\section*{Free-molecular coagulation law for silane dust}

\textbf{Lecturer.} Silane pyrolysis in hydrogen has produced a burst of small silicon particles. From then on the dust obeys these premises.
\begin{enumerate}
\item Nucleation, surface growth, evaporation and wall loss are absent, so the dust volume per unit gas volume, $F$, is fixed. The temperature $T$ is fixed and the dust is spatially uniform.
\item Particles are neutral spheres of one density $\rho$. They exert no force on each other before contact. Each contact merges two spheres into one, with conserved volume.
\item Particle velocities are Maxwellian at $T$, and colliding pairs are uncorrelated.
\item The motion is free-molecular: particles are small compared with the mean free path of the gas, and they fly straight over distances of their own size.
\item The size distribution is self-preserving: its shape is constant once particle volume is measured in units of the mean volume.
\end{enumerate}
Let $n(v,t)\,dv$ be the number of particles per unit gas volume with particle volume between $v$ and $v+dv$. Then
\begin{equation}
N=\int_0^\infty n\,dv,\qquad F=\int_0^\infty v\,n\,dv .
\label{eq:moments}
\end{equation}
The claim is $N\propto F^{-1/5}t^{-6/5}$ and a mean diameter proportional to $(Ft)^{2/5}$.

\textbf{Student.} I object already. Collisions take two particles, so $dN/dt\propto -N^2$, and that gives $N\propto 1/t$ at late times.

\textbf{Lecturer.} That needs a constant collision coefficient. Let us calculate ours. Two particles of radii $r,r'$ touch when their centres come within $r+r'$, so the cross-section is $\pi(r+r')^2$. The relative velocity of two Maxwellian particles is Maxwellian with the reduced mass $\mu$, and its mean magnitude is
\begin{equation}
\int_0^\infty s\;4\pi s^2\left(\frac{\mu}{2\pi k_BT}\right)^{3/2}e^{-\mu s^2/(2k_BT)}\,ds=\sqrt{\frac{8k_BT}{\pi\mu}} .
\label{eq:speed}
\end{equation}
The collision coefficient is the product of the two:
\begin{equation}
\beta(v,v')=\pi(r+r')^2\sqrt{\frac{8k_BT}{\pi\mu}} .
\label{eq:beta}
\end{equation}
Insert $r=(3v/4\pi)^{1/3}$ and $1/\mu=(1/v+1/v')/\rho$. The constants combine through $(3/4\pi)^{2/3}\sqrt{8\pi}=(3/4\pi)^{1/6}\sqrt6$, so that
\begin{equation}
\beta=C\,g(v,v'),\qquad C=\left(\frac{3}{4\pi}\right)^{1/6}\sqrt{\frac{6k_BT}{\rho}},
\label{eq:C}
\end{equation}
\begin{equation}
g(v,v')=\left(\frac1v+\frac1{v'}\right)^{1/2}\left(v^{1/3}+v'^{1/3}\right)^2 .
\label{eq:g}
\end{equation}
Multiply both volumes by $b$. The first factor of $g$ gains $b^{-1/2}$ and the second $b^{2/3}$, hence
\begin{equation}
g(bv,bv')=b^{1/6}g(v,v').
\label{eq:hom}
\end{equation}
The coefficient therefore grows as the dust coarsens, and your $1/t$ does not follow.

\textbf{Student.} But that is one pair. The dust has a whole distribution, and you cannot put the mean volume into $\beta$ and hope.

\textbf{Lecturer.} We keep the distribution. Under premises 1 to 3 it obeys Smoluchowski's equation,
\begin{equation}
\frac{\partial n}{\partial t}=\frac12\int_0^v\beta(v-v',v')\,n(v-v')\,n(v')\,dv'-n(v)\int_0^\infty\beta(v,v')\,n(v')\,dv' .
\label{eq:smol}
\end{equation}
The first term counts mergers that make volume $v$, with the half removing double counting. The second counts mergers that consume it. Integrating over $v$ leaves half of the pair integral from the first term minus all of it from the second:
\begin{equation}
\frac{dN}{dt}=-\frac12\int_0^\infty\!\!\int_0^\infty\beta(v,v')\,n(v)\,n(v')\,dv\,dv' .
\label{eq:Nrate}
\end{equation}
Premise 5 reads
\begin{equation}
n(v,t)=\frac{N^2}{F}\,\psi(\eta),\qquad \eta=\frac{Nv}{F},\qquad \int_0^\infty\psi\,d\eta=\int_0^\infty\eta\,\psi\,d\eta=1 ,
\label{eq:ansatz}
\end{equation}
where the two normalisations reproduce (\ref{eq:moments}). By (\ref{eq:hom}) with $b=F/N$, $\beta=C(F/N)^{1/6}g(\eta,\eta')$. Equation (\ref{eq:Nrate}) becomes
\begin{equation}
\frac{dN}{dt}=-\frac{\alpha}{2}\,C\,F^{1/6}N^{11/6},\qquad
\alpha=\int_0^\infty\!\!\int_0^\infty g(\eta,\eta')\,\psi(\eta)\,\psi(\eta')\,d\eta\,d\eta' ,
\label{eq:ode}
\end{equation}
provided that $\alpha$ is finite.

\textbf{Student.} You have assumed a fixed shape. The equation may refuse it. Then $\alpha$ would drift in time, or depend on $F$, and the exponents would be wrong.

\textbf{Lecturer.} Then put the shape into (\ref{eq:smol}) and look for leftover factors of $N$ or $F$. At fixed $v$, $\partial\eta/\partial t=(\eta/N)\,dN/dt$, so the left side is
\begin{equation}
\frac{\partial n}{\partial t}=\frac{N}{F}\frac{dN}{dt}\left(2\psi+\eta\frac{d\psi}{d\eta}\right).
\label{eq:left}
\end{equation}
With (\ref{eq:ode}) it carries the factor $CF^{-5/6}N^{17/6}$. On the right side, $\beta$ supplies $C(F/N)^{1/6}$, the two distributions supply $N^4/F^2$, and $dv'$ supplies $F/N$. Their product is again $CF^{-5/6}N^{17/6}$. The factor cancels and leaves
\begin{equation}
-\frac{\alpha}{2}\left(2\psi+\eta\frac{d\psi}{d\eta}\right)=\frac12\int_0^\eta g(\eta-\eta',\eta')\,\psi(\eta-\eta')\,\psi(\eta')\,d\eta'-\psi(\eta)\int_0^\infty g(\eta,\eta')\,\psi(\eta')\,d\eta' .
\label{eq:profile}
\end{equation}
Neither $t$, $F$, $T$ nor $\rho$ appears. A profile that solves (\ref{eq:profile}) for one dust loading solves it for every loading. Premise 5 says that the dust has such a profile, and we compare different loadings with the same one. So $\alpha$ is a pure number, independent of $t$ and $F$.

\textbf{Student.} Fine. Then integrate.

\textbf{Lecturer.} Multiply (\ref{eq:ode}) by $-\frac56N^{-11/6}$:
\begin{equation}
\frac{d}{dt}N^{-5/6}=\kappa F^{1/6},\qquad \kappa=\frac{5}{12}\,\alpha\,C .
\label{eq:kappa}
\end{equation}
Count time from the moment when the burst is over and the density is $N_0$. The solution is
\begin{equation}
N=\kappa^{-6/5}F^{-1/5}(t+t_0)^{-6/5},\qquad t_0=\frac{N_0^{-5/6}}{\kappa F^{1/6}} .
\label{eq:full}
\end{equation}

\textbf{Student.} That is not a power of $t$. You have a $t_0$ in there.

\textbf{Lecturer.} For $t\gg t_0$ it becomes
\begin{equation}
N=\kappa^{-6/5}F^{-1/5}t^{-6/5}.
\label{eq:law}
\end{equation}
The ratio of (\ref{eq:full}) to (\ref{eq:law}) is $(1+t_0/t)^{-6/5}$. This function of $t_0/t$ is convex, so it lies above its tangent at zero:
\begin{equation}
1-\frac{6t_0}{5t}\le\left(1+\frac{t_0}{t}\right)^{-6/5}\le1 .
\label{eq:bound}
\end{equation}
The initial density has dropped out of (\ref{eq:law}), and (\ref{eq:bound}) limits the error made by dropping it.

\textbf{Student.} The sign of the $F$ exponent bothers me. More dust should mean more particles, not fewer.

\textbf{Lecturer.} At equal $N$, more dust volume means larger particles, and by (\ref{eq:ode}) the loss rate rises as $F^{1/6}$. Once $N_0$ is forgotten, the faster loss decides. Doubling $F$ at fixed $t$ multiplies $N$ by 0.871. The extra volume sits in larger particles.

\textbf{Student.} Larger in which sense? There are several mean diameters.

\textbf{Lecturer.} Take two. The diameter of the particle of mean volume is $d_V=(6F/\pi N)^{1/3}$. The number-mean diameter averages $(6v/\pi)^{1/3}$ over the particles. With $v=F\eta/N$,
\begin{equation}
\bar d=m_{1/3}\,d_V,\qquad m_{1/3}=\int_0^\infty\eta^{1/3}\psi\,d\eta .
\label{eq:dbar}
\end{equation}
The number $m_{1/3}$ is constant because $\psi$ is. Equation (\ref{eq:law}) gives $F/N=\kappa^{6/5}(Ft)^{6/5}$, and the cube root yields
\begin{equation}
\bar d=m_{1/3}\left(\frac6\pi\right)^{1/3}\kappa^{2/5}(Ft)^{2/5}.
\label{eq:dlaw}
\end{equation}
Both diameters grow as $(Ft)^{2/5}$, which completes the claim.

\textbf{Student.} You still cannot give me a number, because you have not solved (\ref{eq:profile}) for $\psi$.

\textbf{Lecturer.} The exponents did not need it. For the prefactor I now assume a log-normal model shape: $\ln\eta$ is normal with variance $w^2$ and mean $-w^2/2$, which satisfies both normalisations. Its moments are
\begin{equation}
\int_0^\infty\eta^k\psi\,d\eta=e^{(k^2-k)w^2/2},
\label{eq:lnmom}
\end{equation}
so $m_{1/3}=e^{-w^2/9}$ and the second moment is $e^{w^2}$.

\textbf{Student.} And $w$ is a fitting parameter?

\textbf{Lecturer.} No, we fix it by demanding that the second moment of (\ref{eq:profile}) hold. Multiply that equation by $\eta^2$ and integrate. On the left, integration by parts with vanishing boundary terms turns the bracket into $(2-3)e^{w^2}$. On the right, the gain weights each pair by $\frac12(\eta+\eta')^2$ and the symmetrised loss by $\frac12(\eta^2+\eta'^2)$. The difference is $\eta\eta'$, so
\begin{equation}
\frac{\alpha}{2}\,e^{w^2}=\int_0^\infty\!\!\int_0^\infty\eta\,\eta'\,g(\eta,\eta')\,\psi(\eta)\,\psi(\eta')\,d\eta\,d\eta' .
\label{eq:second}
\end{equation}
Write $\eta=e^{u+q}$ and $\eta'=e^{u-q}$. Then
\begin{equation}
g=e^{u/6}\,h(q),\qquad h(q)=4\cosh^2(q/3)\,\sqrt{2\cosh q} .
\label{eq:h}
\end{equation}
Here $u$ and $q$ are half the sum and half the difference of two independent normal variables of equal variance. They are independent and normal, each with variance $w^2/2$. Their means are $-w^2/2$ and $0$. The average of $e^{au}$ is $e^{-aw^2/2+a^2w^2/4}$. With $a=1/6$ for $\alpha$, and $a=13/6$ for the right side of (\ref{eq:second}), where $\eta\eta'=e^{2u}$,
\begin{equation}
\alpha=e^{-11w^2/144}J,\qquad J=\int_{-\infty}^{\infty}h(q)\,\frac{e^{-q^2/w^2}}{w\sqrt\pi}\,dq ,
\label{eq:alpha}
\end{equation}
and the right side of (\ref{eq:second}) is $e^{13w^2/144}J$. The integral $J$ cancels:
\begin{equation}
e^{w^2-11w^2/144}=2e^{13w^2/144}\quad\Longrightarrow\quad w^2=\frac65\ln2 .
\label{eq:w}
\end{equation}
Numerically, $w^2=$ 0.832, $\alpha=$ 6.18 and $m_{1/3}=$ 0.912. These numbers belong to the log-normal model.

\textbf{Student.} Now a reactor, please: silane pyrolysis in hydrogen at 0.1 bar.

\textbf{Lecturer.} Let $T=$ 900 K, and let the burst leave $x=$ 10⁻³ silicon atoms in the dust per gas molecule. I assume a dust density $\rho=$ 2.3 g/cm$^3$ and an initial density $N_0=$ 10¹² cm$^{-3}$. The gas is treated as ideal hydrogen. With the silicon atomic mass $m_{\mathrm{Si}}=$ 28.09 amu,
\begin{equation}
F=x\,\frac{p}{k_BT}\,\frac{m_{\mathrm{Si}}}{\rho} .
\label{eq:F}
\end{equation}
This gives $F=$ 1.63 × 10⁻⁸. Equation (\ref{eq:C}) gives $C=$ 4.48 × 10⁻¹² m$^{5/2}$/s. At $t=$ 1 s, (\ref{eq:law}) and (\ref{eq:dlaw}) yield $N=$ 4.81 × 10⁸ cm$^{-3}$ and $\bar d=$ 36.6 nm.

\textbf{Student.} Check your own conditions. Is the time late enough? And is the hydrogen really out of the way?

\textbf{Lecturer.} For the first, $t_0=$ 1.72 ms. By (\ref{eq:bound}), dropping it changes $N$ by a fraction of at most 0.00206.

Two dusts with different initial densities approach the same straight line, the power law (\ref{eq:law}), and the one that starts with fewer particles joins it later. The curves show (\ref{eq:full}) for $N_0=$ 10¹² cm$^{-3}$ and for $N_0=$ 1 × 10¹¹ cm$^{-3}$, together with (\ref{eq:law}), all at $T=$ 900 K, $\rho=$ 2.3 g/cm$^3$ and $F=$ 1.63 × 10⁻⁸.

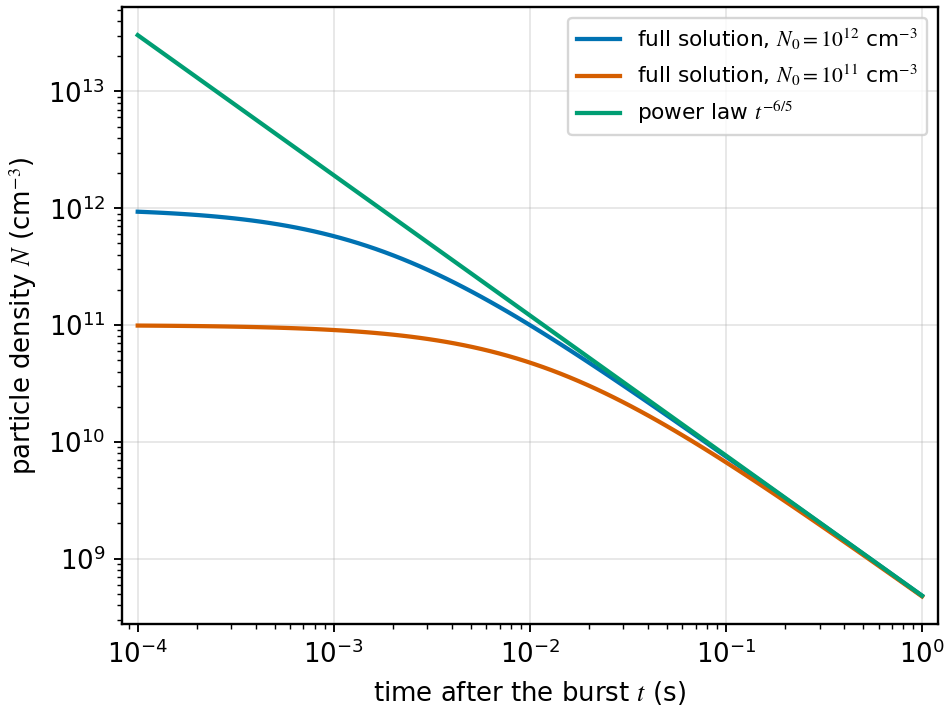

For the second, take hard-sphere hydrogen molecules with an assumed diameter $d_{\mathrm H}=$ 0.27 nm. Their mean free path is
\begin{equation}
\ell_g=\frac{k_BT}{\sqrt2\,\pi d_{\mathrm H}^2\,p} ,
\label{eq:mfp}
\end{equation}
which is 3.84 $\mu$m, while $d_V=$ 40.2 nm.

\textbf{Student.} That compares a particle with the path of a molecule. You also promised that the particles themselves fly straight.

\textbf{Lecturer.} For a sphere small compared with $\ell_g$, slow compared with the molecules and reflecting them specularly, Epstein's law gives a drag force equal to $\zeta$ times the velocity. With $m_{\mathrm H}=$ 2.016 amu for the hydrogen molecule,
\begin{equation}
\zeta=\frac83\left(\frac{d_V}{2}\right)^2\frac{p}{k_BT}\sqrt{2\pi m_{\mathrm H}k_BT} .
\label{eq:drag}
\end{equation}
A particle of mass $m_p=\rho F/N$ and mean thermal speed $c_p=\sqrt{8k_BT/(\pi m_p)}$ loses its direction over about
\begin{equation}
\ell_p=\frac{c_p\,m_p}{\zeta} ,
\label{eq:lp}
\end{equation}
which is 3.55 $\mu$m, or 88.4 times $d_V$. Since $m_p\propto d_V^3$, $c_p\propto d_V^{-3/2}$ and $\zeta\propto d_V^2$, the ratio $\ell_p/d_V$ falls as $d_V^{-3/2}$. For the particle of mean volume it was therefore larger at every earlier time. In this model, both parts of premise 4 hold for that particle from the end of the burst to 1 s.